A harmonic model of trans-bent disilene couples the Si–Si stretch $R$ to the trans-wag $\theta$ through the potential alone. Its parameters come from a local-density calculation at the marked angle; $\theta_0$ is then varied hypothetically. $\omega_R$ and $\omega_\theta$ are the uncoupled stretch and wag frequencies.

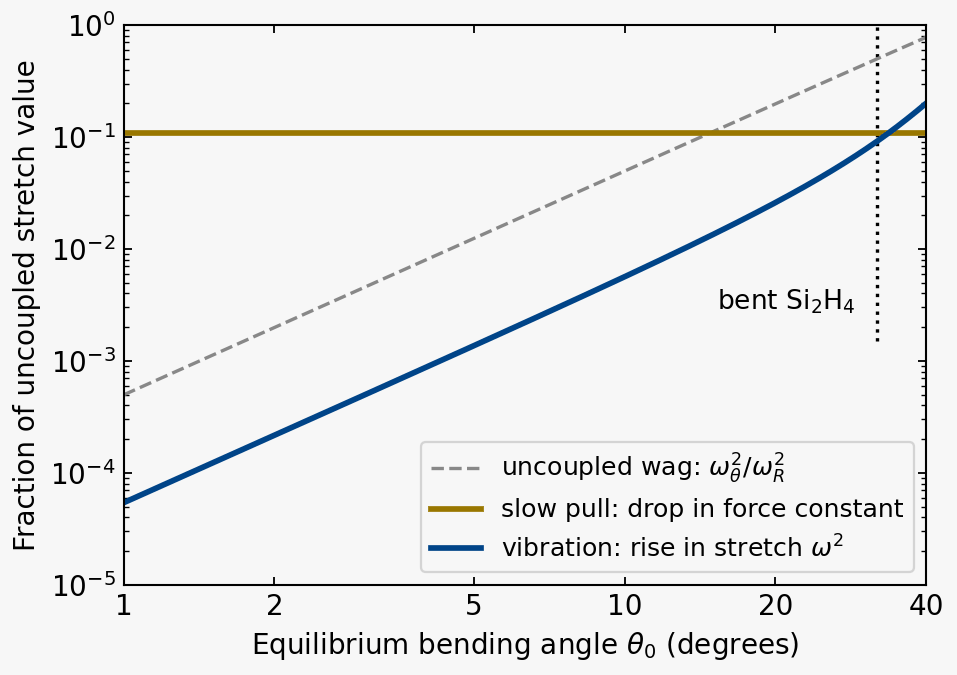

**Exercise.** Using the curves below 10°, express the blue curve through the other two. Explain its limit, and olive's, as $\theta_0\to0^+$.

**Solution.** At 2°, blue lies below grey by a factor of about 9. Olive lies below 1 by the same factor, so

$$\text{blue}\approx\text{olive}\times\text{grey}.$$

Eliminating a wag driven at frequency $\omega$ gives the stretch an effective force constant

$$k(\omega)=F_{RR}\left[1-\frac{f^2\omega_\theta^2}{\omega_\theta^2-\omega^2}\right],\qquad f^2=\frac{F_{R\theta}^2}{F_{RR}F_{\theta\theta}},$$

where the $F$ are force constants.

*Slow pull* ($\omega\to0$): the drop is $f^2$. Near the onset of bending $F_{R\theta}\propto\theta_0$ and $F_{\theta\theta}\propto\theta_0^2$. The weakening coupling meets an equally softening wag, so olive stays level.

*Vibration* ($\omega\approx\omega_R\gg\omega_\theta$): the wag is driven above its resonance, where inertia limits its amplitude and reverses its phase. The stretch stiffens by $f^2\omega_\theta^2/\omega_R^2$, the product found above. This vanishes as $\theta_0^2$: blue falls two decades per decade of angle.